# Margin comments: the effective area of a pinched-off patch

**"A small patch acts on the semiconductor as a dipole."**

Take a flat CoSi$_2$/n-Si contact at $z=0$, with silicon at $z>0$. The barrier is $\Phi_0$ everywhere except on an isolated disc of radius $R$, where it is $\Phi_0-\Delta$ with $\Delta>0$. Let $V(\rho,z)$ be the electron potential energy divided by $q>0$, counted from the conduction-band edge in the bulk. Far from the disc the interface value is the band bending $V_b$.

For uniform donor density $N$ and full depletion, $V=V_b(1-z/W)^2$. With $\eta=\varepsilon/(qN)$, where $\varepsilon$ is the permittivity of silicon, the depletion width obeys $W^2=2\eta V_b$. The slope at the interface has the magnitude
$$F=\frac{2V_b}{W}=\sqrt{\frac{2V_b}{\eta}} .$$

Let the space charge be unchanged by the disc, and let the depletion edge be far from it. The disturbance then satisfies Laplace's equation in the half-space, with value $-\Delta$ on the disc and zero on the rest of the interface:
$$u(\mathbf r)=-\frac{\Delta z}{2\pi}\int_{\rm disc}\frac{dS'}{|\mathbf r-\mathbf r'|^3},\qquad u(0,z)=-\Delta\left(1-\frac{z}{\sqrt{z^2+R^2}}\right).$$

For $R\ll z\ll W$ the leading terms are
$$V(\rho,z)=V_b-Fz-\frac{p\,z}{2(\rho^2+z^2)^{3/2}},\qquad p=\Delta R^2 .$$
In this limit the radius and the depth of the patch enter through the product $p$.

**"The barrier has moved off the interface."**

On the axis, $\partial V/\partial z=-F+p/z^3$ vanishes at $z_0=(p/F)^{1/3}$. The saddle lies below $V_b$ by
$$\delta=Fz_0+\frac{p}{2z_0^2}=\frac32Fz_0=\gamma\left(\frac{V_b}{\eta}\right)^{1/3},\qquad \gamma=3\left(\frac{\Delta R^2}{4}\right)^{1/3}.$$

The second derivative is $-3p/z_0^4$ along $z$ and $+3p/(2z_0^4)$ in each lateral direction. The point is therefore a maximum on the way out and a minimum across it.

The patch is pinched off when the saddle lies above the band edge at the disc, that is, when $\delta<\Delta$. Since $p=Fz_0^3$, the ratio is $\delta/\Delta=\tfrac32(R/z_0)^2$, so the premise $R\ll z_0$ implies pinch-off.

**"Integration over the saddle gives the effective area."**

Seen from the metal Fermi level, the barrier at the saddle is $\Phi_0-\delta$. Near the axis in the plane $z=z_0$ it rises by $3p\rho^2/(4z_0^4)$. Assume nondegenerate electrons, thermionic emission without tunnelling, and no image force. The emission current from the metal is then
$$S=A^*T^2A_{\rm eff}\,e^{-q(\Phi_0-\delta)/kT},$$
with the Richardson constant $A^*$ and
$$A_{\rm eff}=\int_0^\infty 2\pi\rho\,\exp\left(-\frac{3qp\rho^2}{4kTz_0^4}\right)d\rho=\frac{4\pi kT z_0^4}{3qp}.$$

Elimination of $z_0$ and $p$ gives
$$\boxed{A_{\rm eff}=\frac{4\pi\gamma kT}{9q}\left(\frac{\eta}{V_b}\right)^{2/3}}=\frac{4\pi\eta kT\,\delta}{9qV_b}=\pi z_0^2\,\frac{2kT}{q\delta}.$$

The last form shows what the parabola requires. The Gaussian is narrower than the saddle distance when $q\delta\gg 2kT$.

**"Why the plane, and not the curved ridge?"**

At leading order the choice does not matter; at the next order it does. Take the surfaces $z=z_0-B\rho^2/z_0$ and write $u=\rho^2/z_0^2$. Because $\partial V/\partial z=0$ at the saddle, $B$ first enters at order $u^2$:
$$V=V_b-\delta+\delta\left[\frac u2+\left(-\frac58+2B-B^2\right)u^2+\dots\right].$$

The area element is $\pi z_0^2(1+2B^2u+\dots)\,du$. With $s=q\delta/kT$, the integral becomes
$$A(B)=A_{\rm eff}\left[1+\frac{5-16B+12B^2}{s}+\dots\right].$$

For classical motion with an isotropic mass, the one-way equilibrium flux through a dividing surface is an upper bound on the escape rate, because recrossings are counted. The lowest bound in this family lies at $B=2/3$, where the bracket is $1-1/(3s)$. The plane, $B=0$, gives $1+5/s$. The boxed area is the common limit for $s\gg1$.

**"So the conducting area is the patch area?"**

It is not. At fixed $\Delta$, $V_b$, $N$ and $T$, the boxed area grows as $R^{2/3}$. A patch with eight times the radius has 64 times the geometric area and 4 times the effective area. At fixed geometry, $A_{\rm eff}$ falls as $V_b^{-2/3}$, because a steeper field draws the saddle toward the interface.

**"Can the patch be read from its current?"**

The following readings for one isolated patch in CoSi$_2$/n-Si at 300 K are made for this exercise and rounded as data are. The current of the uniform surroundings has been subtracted. The errors are independent standard errors.

| Reading | Value | Error |
|---|---:|---:|
| Donor density $N$ | 10¹⁶ cm$^{-3}$ | 5 % |
| Band bending at zero bias $V_d$ | 0.44 V | 0.02 V |
| Current at reverse voltage 0.5 V | 4.4 × 10⁻¹⁴ A | 3 % |
| Current at reverse voltage 4.0 V | 3.6 × 10⁻¹³ A | 3 % |

The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute). The Richardson constant is assumed to be 110 A cm$^{-2}$ K$^{-2}$. Sought are $\gamma$, the effective area and $\Phi_0$.

At reverse voltage $V_r$ the band bending is $V_b=V_d+V_r$. The return flow from the semiconductor is $S e^{-qV_r/kT}$, so each reading yields
$$S=\frac{I}{1-e^{-qV_r/kT}} .$$

Let the indices 1 and 2 denote the lower and the higher voltage, and let $a=(V_{b2}/V_{b1})^{1/3}$. Then $\delta_2=a\delta_1$ and $A_2=A_1/a^2$. The ratio of the two emission currents contains neither $\Phi_0$ nor $A^*$:
$$\ln\frac{S_2}{S_1}=-2\ln a+\frac{q\delta_1}{kT}(a-1),$$
$$\delta_1=\frac{kT}{q}\,\frac{\ln(S_2/S_1)+2\ln a}{a-1}.$$

The term $2\ln a$ comes from the shrinking area. Without it the lowering would come out as 0.0802 V instead of 0.120 V.

The remaining parameters follow in order:
$$p=\frac{4\eta\delta_1^3}{27V_{b1}},\qquad A_1=\frac{4\pi\eta kT\delta_1}{9qV_{b1}},\qquad \Phi_0=\delta_1+\frac{kT}{q}\ln\frac{A^*T^2A_1}{S_1}.$$

They give $p=$ 17.5 V nm², and hence $\gamma=$ 1.06 × 10⁻⁴ V$^{1/3}$ cm$^{2/3}$. The saddle lies 14.8 nm from the interface at the lower voltage and 11.4 nm at the higher. The effective area falls from 297 nm² to 106 nm². The barrier outside the patch is $\Phi_0=$ 0.645 V.

At the lower voltage, the first-order term for the best surface, $-1/(3s)$, would change the area by −7.2 %. The values above are those of the boxed leading-order formula.

**"How far do the reading errors travel?"**

Differentiate $\delta_1$ with respect to the logarithms of the currents and to $V_d$:
$$\frac{\partial\delta_1}{\partial\ln S_2}=-\frac{\partial\delta_1}{\partial\ln S_1}=D=\frac{kT/q}{a-1},$$
$$\frac{\partial\delta_1}{\partial V_d}=m=\frac{(\delta_2-2kT/q)(V_{b2}-V_{b1})}{3V_{b1}V_{b2}(a-1)}.$$

The donor density does not enter $\delta_1$. Let $\sigma_I$ and $\sigma_N$ be relative errors and $\sigma_V$ the error of $V_d$. Then
$$\sigma_\delta^2=2D^2\sigma_I^2+m^2\sigma_V^2 .$$

For the derived quantities, the shared dependence on each reading must be added before squaring. From $A_1\propto\delta_1/(NV_{b1})$ and $\gamma\propto\delta_1/(NV_{b1})^{1/3}$,
$$\left(\frac{\sigma_A}{A_1}\right)^2=\frac{2D^2\sigma_I^2}{\delta_1^2}+\left(\frac m{\delta_1}-\frac1{V_{b1}}\right)^2\sigma_V^2+\sigma_N^2,$$
$$\left(\frac{\sigma_\gamma}{\gamma}\right)^2=\frac{2D^2\sigma_I^2}{\delta_1^2}+\left(\frac m{\delta_1}-\frac1{3V_{b1}}\right)^2\sigma_V^2+\frac{\sigma_N^2}{9}.$$

For the barrier put $\theta=kT/q$ and $\kappa=1+\theta/\delta_1$:
$$\sigma_\Phi^2=\left[(D\kappa+\theta)^2+D^2\kappa^2\right]\sigma_I^2+\left(m\kappa-\frac{\theta}{V_{b1}}\right)^2\sigma_V^2+\theta^2\sigma_N^2 .$$

| Inferred quantity | Value | Standard error |
|---|---:|---:|
| $\delta_1$ | 0.120 V | 0.0020 V |
| $\gamma$ | 1.06 × 10⁻⁴ V$^{1/3}$ cm$^{2/3}$ | 2.2 % |
| $A_1$ | 297 nm² | 5.3 % |
| $\Phi_0$ | 0.645 V | 0.0030 V |

These errors hold at the assumed $A^*$. Doubling $A^*$ would raise $\Phi_0$ by $(kT/q)\ln2=$ 0.0179 V and leave $\delta_1$, $\gamma$ and $A_1$ unchanged.

**"And if the patch is not a point?"**

Keep $p$ fixed and carry the disc potential one order further in $R^2/z_0^2$. On the axis this adds $3pR^2/(8z^4)$, which raises the saddle by $\delta^2/(6\Delta)$. The lateral curvature is minus half the axial one. At the shifted saddle it is smaller by the factor $1-R^2/(2z_0^2)$, so the area grows by the factor $1+\delta/(3\Delta)$.

Put both changes into the ratio formula. The lowering it returns then differs from the point-dipole value by
$$-\frac{\delta_1}{6\Delta}\left[(a+1)\delta_1-\frac{2kT}{q}\right].$$

For an assumed $\Delta=$ 0.5 V, the inferred $p$ corresponds to $R=$ 5.91 nm, and the shift is −0.0107 V. Its magnitude exceeds the standard error of $\delta_1$. The quoted errors therefore describe the readings within the point-dipole model, and the finite radius adds a systematic shift that repeated readings do not reduce.

The distance $z$ from the interface is varied along the axis of the patch, and $V-V_b$ is plotted for the full disc potential and for the point dipole, both with the linear term $-Fz$. The reverse voltage is held at 0.5 V, $p$ at 17.5 V nm² and $\Delta$ at 0.5 V. The maximum for the disc is higher and closer to the interface than that for the dipole, while farther out the two curves merge.

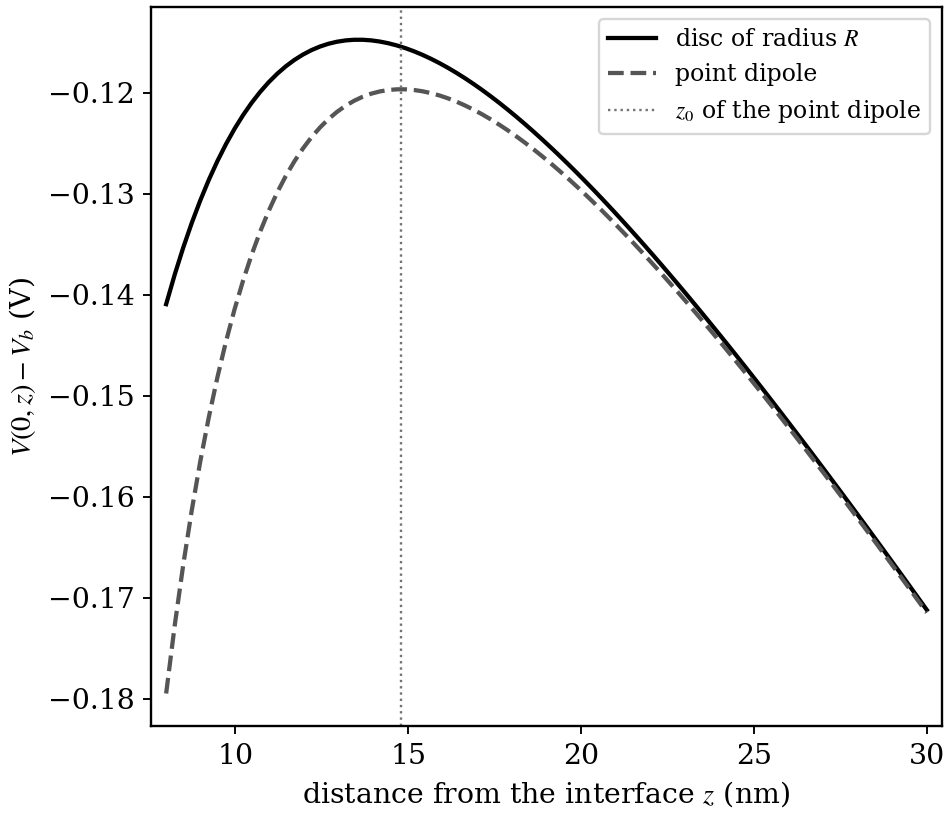

